\section*{Von Roos ordering as an effective potential}

\subsection*{1. Premises and conventions}

A particle moves on the line with a mass $m(x)$ that depends on position. Write $d=\mathrm{d}/\mathrm{d}x$ and $p=-i\hbar d$. The operator $d$ acts on everything to its right; a prime differentiates just the function or bracket that carries it. Since $[p,m]=-i\hbar m'$, the classical expression $p^2/2m$ does not fix a quantum operator where $m'\neq0$, and an order of the factors has to be chosen. The premises are as follows.

\begin{enumerate}
\item[(P1)] The state is a scalar function $\psi$ with squared norm $\int|\psi|^2\,\mathrm{d}x$. It obeys $i\hbar\,\partial_t\psi=H\psi$ with $H=T+V$. The potential $V(x)$ is real, bounded and piecewise continuous.
\item[(P2)] The mass is positive, independent of the energy and twice continuously differentiable. Outside a finite interval it is constant, possibly with different values on the two sides. An abrupt step is defined as a limit of such profiles.
\item[(P3)] The kinetic energy is the von Roos operator
\begin{equation}\label{eq:T}
T=-\frac{\hbar^2}{4}\left[m^a\,d\,m^b\,d\,m^c+m^c\,d\,m^b\,d\,m^a\right],
\qquad a+b+c=-1,
\end{equation}
with real constants $a$, $b$, $c$.
\end{enumerate}

By (P2) the mass lies between two positive bounds, so every real power of it is defined and bounded. The constraint on the exponents gives $T$ the dimension of an energy and reduces it to $p^2/2m$ for constant mass. Two exponents remain free. The choice $a=c=0$, $b=-1$ is the BenDaniel--Duke operator
\begin{equation}\label{eq:T0}
T_0=-\frac{\hbar^2}{2}\,d\,\frac1m\,d ,
\end{equation}
which serves as the reference. Integrals without limits run over the whole line.

\subsection*{2. Symmetry and quadratic form}

Let $\chi$ and $\psi$ be twice continuously differentiable and vanish outside a finite interval. Integrate by parts twice; there are no boundary terms:
\begin{equation}\label{eq:parts}
\begin{aligned}
\int\chi^*\,m^a d\,m^b d\,m^c\psi\,\mathrm{d}x
&=-\int m^b\,(m^a\chi^*)'\,(m^c\psi)'\,\mathrm{d}x\\
&=\int\left(m^c d\,m^b d\,m^a\chi\right)^*\psi\,\mathrm{d}x .
\end{aligned}
\end{equation}
The two products in \eqref{eq:T} are therefore formal adjoints of each other, and their sum is symmetric. Put $\chi=\psi$ in the first line of \eqref{eq:parts} and add the same expression with $a$ and $c$ exchanged, which is its complex conjugate:
\begin{equation}\label{eq:form}
\langle\psi|T|\psi\rangle=\frac{\hbar^2}{2}\,\mathrm{Re}\int m^b\,(m^a\psi^*)'\,(m^c\psi)'\,\mathrm{d}x .
\end{equation}

\subsection*{3. Reduction to an effective potential}

The aim is to move all derivatives in \eqref{eq:T} to the right and compare the outcome with
\begin{equation}\label{eq:T0psi}
T_0\psi=-\frac{\hbar^2}{2}\left(\frac{\psi'}{m}\right)'
=-\frac{\hbar^2}{2}\left[\frac{\psi''}{m}-\frac{m'}{m^2}\,\psi'\right].
\end{equation}

\paragraph{Step 1: the inner derivative.} By the product and chain rules,
\begin{equation}\label{eq:inner}
m^b\,(m^c\psi)'=m^{b+c}\,\psi'+c\,m^{b+c-1}m'\,\psi .
\end{equation}

\paragraph{Step 2: the outer derivative.} Differentiate \eqref{eq:inner}. The first term gives two terms and the second gives three:
\begin{equation}
\begin{aligned}
\left[m^b(m^c\psi)'\right]'
={}&m^{b+c}\psi''+(b+c)\,m^{b+c-1}m'\psi'+c\,m^{b+c-1}m'\psi'\\
&+c\,m^{b+c-1}m''\psi+c\,(b+c-1)\,m^{b+c-2}m'^2\psi .
\end{aligned}
\end{equation}
Multiply by $m^a$. Because $a+b+c=-1$, the powers of $m$ no longer depend on the ordering:
\begin{equation}\label{eq:one}
m^a d\,m^b d\,m^c\psi
=\frac{\psi''}{m}+(b+2c)\frac{m'}{m^2}\psi'
+c\,\frac{m''}{m^2}\psi+c\,(b+c-1)\frac{m'^2}{m^3}\psi .
\end{equation}

\paragraph{Step 3: symmetrisation.} The second product in \eqref{eq:T} is \eqref{eq:one} with $a$ and $c$ exchanged. Add the two and collect coefficients. That of $\psi''/m$ is $2$. That of $m'\psi'/m^2$ is
\begin{equation}
(b+2c)+(b+2a)=2(a+b+c)=-2 .
\end{equation}
The terms with derivatives of $\psi$ thus sum to $2(\psi'/m)'$ for every ordering. The coefficient of $m''\psi/m^2$ is
\begin{equation}
a+c=-(1+b).
\end{equation}
For the coefficient of $m'^2\psi/m^3$ use $b+c-1=-(a+2)$ and $a+b-1=-(c+2)$:
\begin{equation}
\begin{aligned}
c\,(b+c-1)+a\,(a+b-1)&=-2ac-2(a+c)\\
&=2\left[1+b-ac\right]\\
&=2\left[a(a+b+1)+b+1\right].
\end{aligned}
\end{equation}
The last line eliminates $c=-(a+b+1)$.

\paragraph{Step 4: the result.} Multiply the sum by $-\hbar^2/4$ and compare with \eqref{eq:T0psi}:
\begin{equation}\label{eq:main}
T=-\frac{\hbar^2}{2}\,d\,\frac1m\,d+U(x),
\end{equation}
\begin{equation}\label{eq:U}
U=\frac{\hbar^2}{4}(1+b)\,\frac{m''}{m^2}
-\frac{\hbar^2}{2}\left[a(a+b+1)+b+1\right]\frac{m'^2}{m^3}.
\end{equation}
The operator $U$ is multiplication by a real function. Every von Roos Hamiltonian is thus a BenDaniel--Duke Hamiltonian with the effective potential $V+U$, and the stationary equation reads
\begin{equation}\label{eq:SE}
-\frac{\hbar^2}{2}\left(\frac{\psi'}{m}\right)'+(V+U)\,\psi=E\psi .
\end{equation}

\paragraph{Step 5: a symmetric form.} Insert $(1/m)''=-m''/m^2+2m'^2/m^3$ and $1+b=-(a+c)$ into \eqref{eq:U}, with the square bracket written as $1+b-ac$:
\begin{equation}\label{eq:Usym}
U=\frac{\hbar^2}{4}(a+c)\left(\frac1m\right)''+\frac{\hbar^2}{2}\,ac\,\frac{m'^2}{m^3}.
\end{equation}

\subsection*{4. Consequences for a smooth mass}

\paragraph{Named orderings.} Write $U=\hbar^2\left(u_1\,m''/m^2+u_2\,m'^2/m^3\right)$. Equation \eqref{eq:U} gives the following coefficients.

\begin{center}
\begin{tabular}{lccccc}
\hline
Ordering & $a$ & $b$ & $c$ & $u_1$ & $u_2$\\
\hline
BenDaniel--Duke & $0$ & $-1$ & $0$ & $0$ & $0$\\
Zhu--Kroemer & $-1/2$ & $0$ & $-1/2$ & $1/4$ & $-3/8$\\
Gora--Williams & $-1$ & $0$ & $0$ & $1/4$ & $-1/2$\\
Li--Kuhn & $0$ & $-1/2$ & $-1/2$ & $1/8$ & $-1/4$\\
\hline
\end{tabular}
\end{center}

\paragraph{Distinct orderings.} At a given point, $m'$ and $(1/m)''$ can be prescribed independently. By \eqref{eq:Usym}, two orderings therefore give the same operator for every profile if and only if they share $a+c$ and $ac$. Sum and product fix the pair $a,c$ up to exchange. In particular, $U$ vanishes for every profile if and only if $a=c=0$.

\paragraph{Ordering and potential.} Let two orderings have the potentials $U_1$ and $U_2$. The first with the external potential $V$ and the second with $V+U_1-U_2$ give the same $H$. For a given smooth profile, the spectrum cannot distinguish them unless $V$ is fixed independently.

\paragraph{Self-adjointness.} By (P2), $U$ is bounded and vanishes outside a finite interval. So $V+U$ is a bounded symmetric perturbation of the Sturm--Liouville operator $T_0$, and $H$ is self-adjoint on the domain of $T_0$ for every ordering.

\paragraph{Current.} The real potential $V+U$ drops out of $\partial_t|\psi|^2=(2/\hbar)\,\mathrm{Im}(\psi^*H\psi)$. What remains is $-\hbar\,\mathrm{Im}[\psi^*(\psi'/m)']$. Since $|\psi'|^2/m$ is real, this is a total derivative:
\begin{equation}\label{eq:j}
\partial_t|\psi|^2+j'=0,\qquad j=\frac{\hbar}{m}\,\mathrm{Im}(\psi^*\psi').
\end{equation}
The expression for the current is the same for all orderings.

\subsection*{5. The steep step requires $a=c$}

Let the mass pass from $m_-$ to $m_+\neq m_-$ across the layer $0\le x\le\varepsilon$:
\begin{equation}\label{eq:step}
m(x)=\mu(x/\varepsilon),\qquad
\mu(u)=m_-\ \ (u\le0),\qquad \mu(u)=m_+\ \ (u\ge1).
\end{equation}
The shape $\mu$ is fixed and satisfies (P2), and $V$ does not depend on $\varepsilon$. Each derivative of $m$ brings a factor $1/\varepsilon$, so $U$ is $\varepsilon^{-2}$ times a fixed function of $x/\varepsilon$. Unless that function vanishes, $\int|U|\,\mathrm{d}x$ diverges as $1/\varepsilon$. The limit $\varepsilon\to0$ is therefore taken in variables that absorb the derivatives of $m$. It is subject to one more premise.

\begin{enumerate}
\item[(P4)] The spectrum of $H$ has a lower bound that is independent of $\varepsilon$.
\end{enumerate}

Define
\begin{equation}
s=\frac{a+c}{2},\qquad \eta=\frac{a-c}{2},\qquad \phi=m^s\psi .
\end{equation}
Then $m^a\psi=m^{\eta}\phi$ and $m^c\psi=m^{-\eta}\phi$, with derivatives
\begin{equation}
(m^{\pm\eta}\phi)'=m^{\pm\eta}\left(\phi'\pm\eta\,\frac{m'}{m}\,\phi\right).
\end{equation}
Insert these into \eqref{eq:form}. The prefactors $m^{\pm\eta}$ cancel. The cross terms are proportional to $\phi^*\phi'-\phi'^*\phi$, which is imaginary and drops out of the real part. Hence
\begin{equation}\label{eq:form2}
\langle\psi|T|\psi\rangle=\frac{\hbar^2}{2}\int m^b\left[|\phi'|^2-\eta^2\,\frac{m'^2}{m^2}\,|\phi|^2\right]\mathrm{d}x .
\end{equation}
Since $m^b|\phi|^2=|\psi|^2/m$, the second term is the expectation value of the attractive potential $-\hbar^2\eta^2m'^2/2m^3$. The same term follows from \eqref{eq:Usym} with $ac=s^2-\eta^2$.

Now choose a trial state. Take a fixed, real, smooth $\phi$ that vanishes outside a finite interval and equals $1$ on $[0,\varepsilon_0]$. For $\varepsilon<\varepsilon_0$ put $\psi=m^{-s}\phi$. The first term of \eqref{eq:form2} comes from the region where $\phi'\neq0$. There $m=m_\pm$, so this term is a constant $T_1$ independent of $\varepsilon$. The second term comes from the layer, where $\phi=1$. The substitution $x=\varepsilon u$ gives
\begin{equation}\label{eq:J}
\langle\psi|T|\psi\rangle=T_1-\frac{\hbar^2\eta^2}{2\varepsilon}\,J,
\qquad
J=\int_0^1\mu^{b-2}\left(\frac{\mathrm{d}\mu}{\mathrm{d}u}\right)^2\mathrm{d}u .
\end{equation}
Here $J>0$ because $\mu$ is not constant. The squared norm $N_\varepsilon=\int m^{-2s}\phi^2\,\mathrm{d}x$ stays between two positive bounds independent of $\varepsilon$, because $m$ does. By the variational principle the bottom $E_{\min}$ of the spectrum obeys
\begin{equation}
E_{\min}\le\frac{1}{N_\varepsilon}\left(T_1-\frac{\hbar^2\eta^2J}{2\varepsilon}\right)+\sup V .
\end{equation}
For $\eta\neq0$ the right side tends to $-\infty$ as $\varepsilon\to0$, and (P4) is violated. For $\eta=0$ the form \eqref{eq:form2} is non-negative, so $E_{\min}\ge\inf V$ for every $\varepsilon$. Thus (P4) holds if and only if
\begin{equation}\label{eq:ac}
a=c,\qquad b=-1-2a .
\end{equation}
The BenDaniel--Duke and Zhu--Kroemer orderings satisfy this condition. The Gora--Williams and Li--Kuhn orderings do not. From here on \eqref{eq:ac} is assumed.

\subsection*{6. Matching conditions at the abrupt step}

With $a=c$ the two products in \eqref{eq:T} coincide, and \eqref{eq:Usym} simplifies:
\begin{equation}\label{eq:Ua}
T=-\frac{\hbar^2}{2}\,m^a d\,m^b d\,m^a,\qquad
U=\frac{\hbar^2}{2}\left[a\left(\frac1m\right)''+a^2\,\frac{m'^2}{m^3}\right].
\end{equation}
Introduce
\begin{equation}\label{eq:phiw}
\phi=m^a\psi,\qquad
w=m^b\phi'=m^{a+b}\left(\psi'+a\,\frac{m'}{m}\,\psi\right).
\end{equation}
Then $T\psi=-\tfrac12\hbar^2m^aw'$. Insert this and $\psi=m^{-a}\phi$ into $H\psi=E\psi$, divide by $m^a$ and use $-2a=1+b$. Equation \eqref{eq:SE} becomes the first-order system
\begin{equation}\label{eq:system}
\phi'=m^{-b}\,w,\qquad
w'=\frac{2}{\hbar^2}\,(V-E)\,m^{1+b}\,\phi .
\end{equation}
No derivative of $m$ appears in it. At fixed $E$ there are therefore positive constants $K_1$ and $K_2$, independent of $\varepsilon$, with
\begin{equation}
m^{-b}\le K_1,\qquad \frac{2}{\hbar^2}\,|V-E|\,m^{1+b}\le K_2 .
\end{equation}
Form the vector $Y=(\sqrt{K_2}\,\phi,\ \sqrt{K_1}\,w)$ and put $K=\sqrt{K_1K_2}$. By \eqref{eq:system}, the derivative of each component is at most $K$ times the other component in modulus, so $|Y'|\le K|Y|$. Gr\"onwall's inequality gives $|Y(x)|\le e^{Kx}|Y(0)|$ for $x\ge0$. Integrating $|Y'|$ across the layer,
\begin{equation}\label{eq:gronwall}
|Y(x)-Y(0)|\le\left(e^{K\varepsilon}-1\right)|Y(0)|,\qquad 0\le x\le\varepsilon .
\end{equation}
The right side vanishes as $\varepsilon\to0$. Hence $\phi$ and $w$ are continuous across the abrupt step, whatever the shape $\mu$. On either side of the layer $m'=0$, so \eqref{eq:phiw} reduces to $w=m^{a+b}\psi'$. The matching conditions are
\begin{equation}\label{eq:match}
m^a\psi\ \ \text{continuous},\qquad m^{a+b}\,\psi'\ \ \text{continuous}.
\end{equation}
With $a+b=-1-a$ they read
\begin{equation}\label{eq:jump}
\psi(0^+)=\left(\frac{m_+}{m_-}\right)^{-a}\psi(0^-),\qquad
\psi'(0^+)=\left(\frac{m_+}{m_-}\right)^{1+a}\psi'(0^-).
\end{equation}
For the BenDaniel--Duke ordering, $\psi$ and $\psi'/m$ are continuous. For the Zhu--Kroemer ordering, $\psi/\sqrt m$ and $\psi'/\sqrt m$ are continuous. The potential $U$ is confined to the layer; in the limit its whole effect is the dependence of \eqref{eq:jump} on $a$.

The conditions conserve the current. From \eqref{eq:phiw} and $2a+b=-1$,
\begin{equation}\label{eq:product}
\phi^*w=\frac1m\left(\psi^*\psi'+a\,\frac{m'}{m}\,|\psi|^2\right).
\end{equation}
The second term is real, so \eqref{eq:j} becomes $j=\hbar\,\mathrm{Im}(\phi^*w)$. This is continuous even where $|\psi|^2$ jumps.

\subsection*{7. The square well}

Take $m=m_W$ and $V=0$ for $|x|<L/2$. Take $m=m_B$ and $V=V_0>0$ for $|x|>L/2$. Put $r=m_B/m_W$, and impose \eqref{eq:match} at both interfaces.

\paragraph{Energy range.} Multiply the second equation of \eqref{eq:system} by $\phi^*$ and integrate by parts. The interfaces contribute nothing, since $\phi^*w$ is continuous. For a normalised state,
\begin{equation}
E=\int\left(\frac{\hbar^2}{2}\,m^b|\phi'|^2+V|\psi|^2\right)\mathrm{d}x>0 .
\end{equation}
For $E\ge V_0$ no nonzero solution in the barriers is square integrable. Bound states thus have $0<E<V_0$, and
\begin{equation}\label{eq:kk}
k=\frac{\sqrt{2m_WE}}{\hbar},\qquad \kappa=\frac{\sqrt{2m_B(V_0-E)}}{\hbar}
\end{equation}
are real and positive.

\paragraph{Eigenfunctions.} The solution that decays to the right is unique up to a factor, so each level is nondegenerate. The problem is real and symmetric under $x\to-x$, so each eigenfunction can be taken real and has a definite parity. With an integer $n$ and parity $(-1)^{n-1}$, write
\begin{equation}\label{eq:psi}
\psi=\begin{cases}
A\cos\left[kx-(n-1)\pi/2\right], & |x|<L/2,\\
C\,e^{-\kappa(x-L/2)}, & x>L/2 .
\end{cases}
\end{equation}
Let $\delta=kL/2-(n-1)\pi/2$ be the phase at the right interface. There \eqref{eq:match} gives
\begin{equation}\label{eq:two}
m_W^a\,A\cos\delta=m_B^a\,C,\qquad
m_W^{a+b}\,kA\sin\delta=m_B^{a+b}\,\kappa\,C .
\end{equation}
The left interface gives the same two equations by parity.

\paragraph{Quantisation.} Divide the second equation of \eqref{eq:two} by the first:
\begin{equation}\label{eq:t}
\tan\delta=t,\qquad t=r^b\,\frac{\kappa}{k}>0 .
\end{equation}
Raising $n$ by $2$ keeps the parity and lowers $\delta$ by $\pi$, so $n$ can be chosen to make $0<\delta<\pi/2$. Then $n\ge1$, because $kL>0$. The levels $E_n$ are the roots of
\begin{equation}\label{eq:F}
F_n(E,b)=kL-(n-1)\pi-2\arctan t=0 .
\end{equation}
For the BenDaniel--Duke ordering $t=m_W\kappa/m_Bk$, and for the Zhu--Kroemer ordering $t=\kappa/k$.

As $E$ runs from $0$ to $V_0$, $k$ increases and $t$ decreases from $\infty$ to $0$. So $F_n$ increases strictly from $-n\pi$ to $k_0L-(n-1)\pi$, where $k_0=\sqrt{2m_WV_0}/\hbar$. There is one root if
\begin{equation}\label{eq:count}
n-1<\frac{k_0L}{\pi},
\end{equation}
and none otherwise. The number of bound states depends neither on the ordering nor on $m_B$.

\paragraph{Barrier probability.} Put $g=\sin\delta\cos\delta=t/(1+t^2)$. Integrating \eqref{eq:psi} over the well gives
\begin{equation}
\int_{-L/2}^{L/2}\psi^2\,\mathrm{d}x=\frac{A^2}{k}\left(\frac{kL}{2}+g\right).
\end{equation}
The two barriers together contribute $C^2/\kappa$. By \eqref{eq:two}, $C^2=r^{1+b}A^2/(1+t^2)$. Use $r^b=tk/\kappa$ from \eqref{eq:t} and $rk^2/\kappa^2=E/(V_0-E)$ from \eqref{eq:kk}:
\begin{equation}
\frac{C^2}{\kappa}=\frac{A^2}{k}\,g\,\frac{rk^2}{\kappa^2}=\frac{A^2}{k}\,\frac{gE}{V_0-E}.
\end{equation}
Dividing by the sum of both contributions gives the probability of finding the particle in the barriers:
\begin{equation}\label{eq:P}
P=\frac{gE}{gV_0+\tfrac12kL\,(V_0-E)} .
\end{equation}

\subsection*{8. Level shift produced by the effective potential}

Return to a smooth mass. Let $E$ be an isolated nondegenerate level with a real normalised eigenfunction $\psi$. The domain of $H$ does not depend on $a$, and by \eqref{eq:main} all dependence on $a$ lies in $U$. The Hellmann--Feynman theorem and \eqref{eq:Ua} give
\begin{equation}
\frac{\mathrm{d}E}{\mathrm{d}a}=\int\frac{\partial U}{\partial a}\,\psi^2\,\mathrm{d}x
=\hbar^2\int\left[\frac12\left(\frac1m\right)''+a\,\frac{m'^2}{m^3}\right]\psi^2\,\mathrm{d}x .
\end{equation}
Integrate the first term by parts. There is no boundary term, since $m'$ vanishes far away. Then use \eqref{eq:product}:
\begin{equation}
\frac{\mathrm{d}E}{\mathrm{d}a}
=\hbar^2\int\frac{m'}{m^2}\,\psi\left(\psi'+a\,\frac{m'}{m}\,\psi\right)\mathrm{d}x
=\hbar^2\int\frac{m'}{m}\,\phi\,w\,\mathrm{d}x .
\end{equation}
Now let each layer shrink. By \eqref{eq:gronwall}, $\phi w$ tends to a constant across it, while $\int|m'/m|\,\mathrm{d}x$ over the layer does not depend on $\varepsilon$. So $\phi w$ can be taken out of the integral, and what is left integrates to $\ln(m_+/m_-)$. With $\mathrm{d}a/\mathrm{d}b=-1/2$,
\begin{equation}\label{eq:sum}
\frac{\mathrm{d}E}{\mathrm{d}b}\to-\frac{\hbar^2}{2}\sum_{\text{interfaces}}\phi\,w\,\ln\frac{m_+}{m_-}.
\end{equation}

Evaluate this sum with the normalised state of the square well, taking $\phi w=\psi\psi'/m_B$ on the barrier side. At $x=L/2$ the logarithm is $\ln r$ and $\phi w=-\kappa C^2/m_B$. At $x=-L/2$ both factors change sign. The two contributions add to $\hbar^2\kappa C^2\ln r/m_B$. With $C^2=\kappa P$ and $\hbar^2\kappa^2/m_B=2(V_0-E)$,
\begin{equation}\label{eq:slope}
\frac{\mathrm{d}E_n}{\mathrm{d}b}=2\,(V_0-E_n)\,P_n\,\ln r ,
\end{equation}
where $P_n$ is \eqref{eq:P} at $E=E_n$.

Equation \eqref{eq:slope} was obtained by differentiating first and shrinking the layers afterwards. The opposite order starts from \eqref{eq:F}. From \eqref{eq:kk} and \eqref{eq:t},
\begin{equation}
\frac{\partial\ln t}{\partial b}=\ln r,\qquad
\frac{\partial\ln t}{\partial E}=-\frac{V_0}{2E(V_0-E)} .
\end{equation}
The derivative of $\arctan t$ with respect to $\ln t$ is $g$, so
\begin{equation}
\frac{\partial F_n}{\partial b}=-2g\ln r,\qquad
\frac{\partial F_n}{\partial E}=\frac{kL}{2E}+\frac{gV_0}{E(V_0-E)}=\frac{g}{(V_0-E)\,P}.
\end{equation}
The implicit function theorem gives $\mathrm{d}E_n/\mathrm{d}b=-(\partial F_n/\partial b)/(\partial F_n/\partial E)$, which is again \eqref{eq:slope}. The effective potential and the matching conditions yield the same level shift.

Integrate \eqref{eq:slope} from the BenDaniel--Duke (BDD) value $b=-1$ to the Zhu--Kroemer (ZK) value $b=0$:
\begin{equation}\label{eq:shift}
E_n^{\mathrm{ZK}}-E_n^{\mathrm{BDD}}=2\ln r\int_{-1}^{0}(V_0-E_n)\,P_n\,\mathrm{d}b .
\end{equation}
The integrand is positive. For $m_B>m_W$ every Zhu--Kroemer level therefore lies above the corresponding BenDaniel--Duke level. For $m_B<m_W$ it lies below, and for equal masses the two coincide.

\subsection*{9. Numerical illustration: a model GaN/AlGaN well}

Model a GaN layer between AlGaN barriers by the square well of Section 7: one conduction electron moves along the growth direction, with flat band edges and abrupt interfaces. Assume the effective masses $m_W=0.2\,m_e$ and $m_B=0.25\,m_e$, where $m_e$ is the free-electron mass. Assume also a band offset $V_0=0.5$ eV and a width $L=3$ nm. All four values are assumed parameters, and the results belong to this model.

The mass ratio is $r=1.25$, and $k_0L/\pi=1.55$. By \eqref{eq:count} the well holds two bound states for every ordering with $a=c$. The table lists the roots of \eqref{eq:F}, the barrier probabilities \eqref{eq:P} and the slopes \eqref{eq:slope}, for the two orderings and for the midpoint $b=-1/2$.

\begin{center}
\begin{tabular}{clccc}
\hline
$n$ & $b$ & $E_n$ (meV) & $P_n$ & $\mathrm{d}E_n/\mathrm{d}b$ (meV)\\
\hline
1 & $-1$ (BDD) & 96.85 & 0.0636 & 11.44\\
1 & $-1/2$ & 102.58 & 0.0648 & 11.49\\
1 & $0$ (ZK) & 108.33 & 0.0656 & 11.47\\
\hline
2 & $-1$ (BDD) & 363.53 & 0.3104 & 18.91\\
2 & $-1/2$ & 373.01 & 0.3353 & 19.00\\
2 & $0$ (ZK) & 382.51 & 0.3616 & 18.96\\
\hline
\end{tabular}
\end{center}

The BenDaniel--Duke wave function is continuous at the interfaces. By \eqref{eq:jump}, the Zhu--Kroemer wave function is larger on the barrier side than on the well side by the factor $\sqrt r=1.118$.

Subtracting the roots of \eqref{eq:F}, the Zhu--Kroemer ordering raises the ground level by 11.48 meV and the excited level by 18.98 meV. Simpson's rule applied to \eqref{eq:shift}, with the three tabulated slopes of each level and the weights $1/6$, $4/6$, $1/6$, gives 11.48 meV and 18.98 meV. The shifts computed from the effective potential thus reproduce those computed from the matching conditions.

The barrier mass $m_B$ is varied in the figure, which shows the shifts $E_n^{\mathrm{ZK}}-E_n^{\mathrm{BDD}}$ of both levels at fixed $m_W=0.2\,m_e$, $V_0=0.5$ eV and $L=3$ nm. The shifts are negative for $m_B<m_W$, vanish for equal masses and are positive for $m_B>m_W$, as \eqref{eq:shift} requires. The slope \eqref{eq:slope} at the midpoint $b=-1/2$, taken alone as an estimate of the shift, stays close to the exact difference of the roots of \eqref{eq:F} over the whole range.

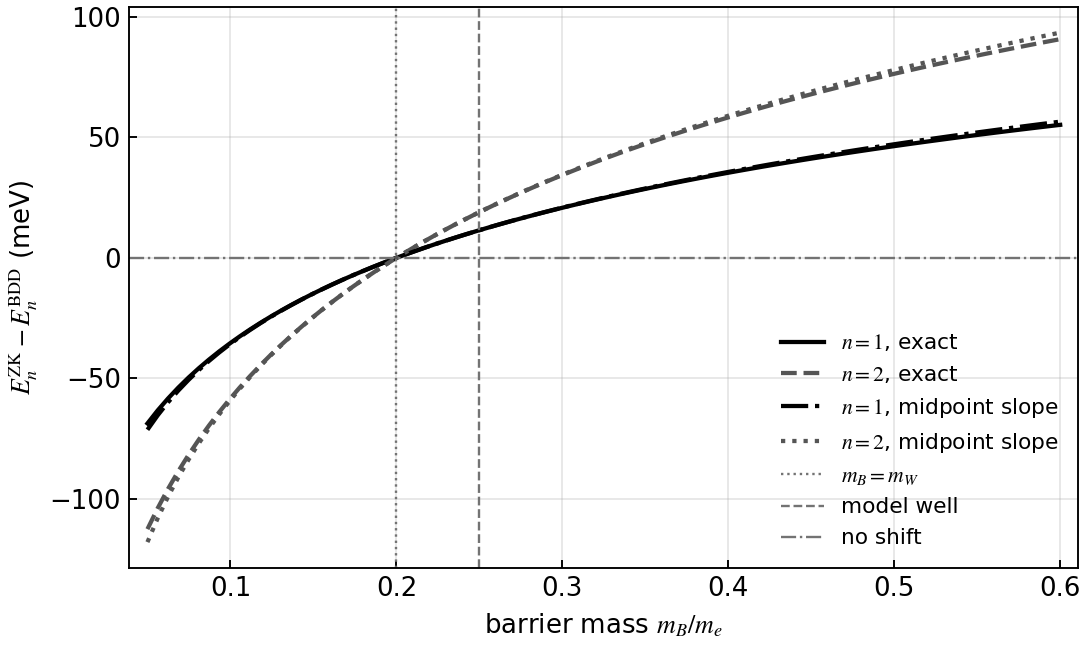

The excited level rises more than the ground level. The spacing $E_2-E_1$ of the model well grows from 266.7 meV with the BenDaniel--Duke ordering to 274.2 meV with the Zhu--Kroemer ordering, an increase of 2.8 percent.